# Two modes and a localisation length

**Student:** How can a weakly disordered sheet localise electrons if its Drude conductance is well above zero?

**Lecturer:** Take a square sheet of side $L$ and write its conductance as $G=(e^2/h)\,g$. Model an ultrathin In$_2$O$_3$ channel as one isotropic, spin-degenerate valley in one subband, with isotropic scattering. The sheet density is $n=$ 10¹³ cm$^{-2}$, and the assumed mean free path is $l=$ 5 nm. Then $n=k_F^2/(2\pi)$, and the Drude law $\sigma=ne^2\tau/m$ with $l=\hbar k_F\tau/m$ gives

$$g_0=k_Fl .$$

Here $g_0=$ 3.96.

**Student:** And what lowers it?

**Lecturer:** Interference of time-reversed paths. Assume non-interacting electrons, phase coherence across $L$, no magnetic field and no spin-orbit scattering: the orthogonal class. To leading order, the weak-localisation correction is a sum over diffusion modes of wave number $q$, with sharp cutoffs by convention:

$$\Delta g=-4\int_{1/L<q<1/l}\frac{d^2q}{(2\pi)^2}\,\frac{1}{q^2}.$$

**Student:** That is a continuum of modes. I asked for something I can count.

**Lecturer:** Count two. Set $L=b^2l$ and cut the range into two shells, $Q_j/b<q<Q_j$, with $Q_1=1/l$ and $Q_2=1/(bl)$. Shell $j$ holds

$$N_j=\frac{Q_j^2}{4\pi}\left(1-b^{-2}\right)$$

modes per area. Give them all one wave number $k_j$:

$$k_j^2=\frac{Q_j^2(1-b^{-2})}{2\ln b}.$$

**Student:** You picked $k_j$ to get the answer you wanted.

**Lecturer:** I picked it so that $N_j/k_j^2$ equals the shell's integral, $\ln b/(2\pi)$. But look at what cancels: $Q_j$. Both modes therefore cost the same conductance,

$$\frac{4N_j}{k_j^2}=\frac{2}{\pi}\ln b ,$$

although their wave numbers differ by a factor $b$.

**Student:** So two equal steps bring $g$ to zero?

**Lecturer:** Yes, if each step costs $g_0/2$:

$$k_Fl-\frac{4}{\pi}\ln b=0\quad\Rightarrow\quad b=e^{\pi k_Fl/4}.$$

The length at the zero is

$$\xi=b^2l=l\,e^{\pi k_Fl/2}.$$

For our channel $b=$ 22.5 and $\xi=$ 2530 nm.

| Mode | $k_j$ (nm$^{-1}$) | $N_j$ (nm$^{-2}$) | Cost in $g$ | $g$ afterwards |
|---|---|---|---|---|
| 1 | 0.0801 | 0.00318 | 1.98 | 1.98 |
| 2 | 0.00356 | 6.28 × 10⁻⁶ | 1.98 | 0 |

**Student:** Would the full continuum move that length?

**Lecturer:** No. Its integral gives

$$g(L)=k_Fl-\frac{2}{\pi}\ln\frac{L}{l},$$

whose zero is the same $\xi$. Solving for the zero of the continuum expression numerically gives 2530 nm. More shells change nothing either: their ratios multiply to $L/l$, so their logarithms add to $\ln(L/l)$.

Replacing the continuum by two shells is the step drawn here: the line is the continuum's $g(L)$, and the points are the conductance before the first mode and after each of the two, for $n=$ 10¹³ cm$^{-2}$ and $l=$ 5 nm. On the logarithmic length axis the points are equally spaced and lie on the line, and the last one reaches zero at $\xi$.

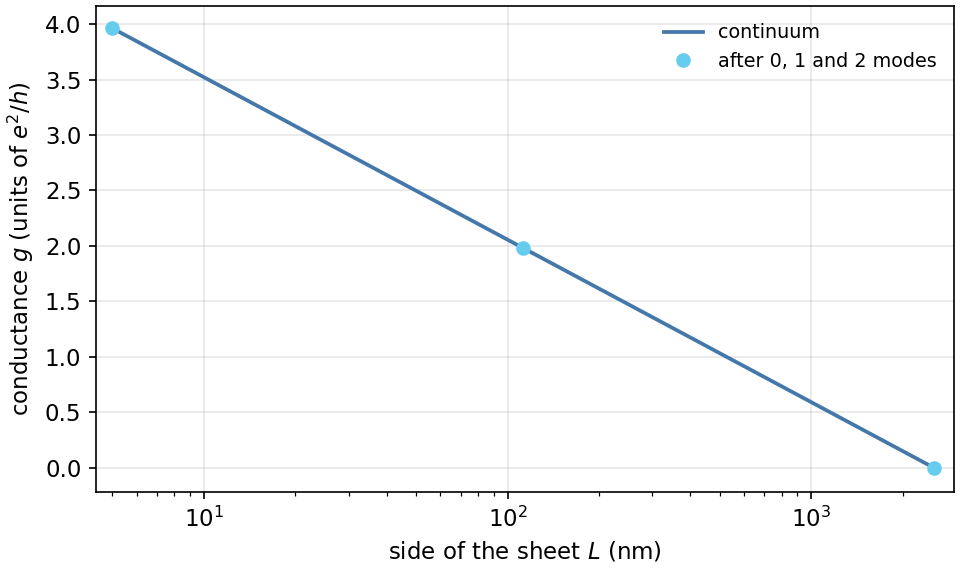

**Student:** But at $\xi$ the "correction" is as large as the Drude term. You can't call that exact.

**Lecturer:** The agreement between the two-mode model and the leading-order formula is exact. The identification of its zero with the localisation length is an estimate, because it extends a leading-order correction to the point where it cancels the leading term. The prefactor also depends on the cutoff: replace the upper limit $1/l$ by $1/(cl)$, and $\xi$ is multiplied by $c$. The exponent $\pi k_Fl/2$ stays.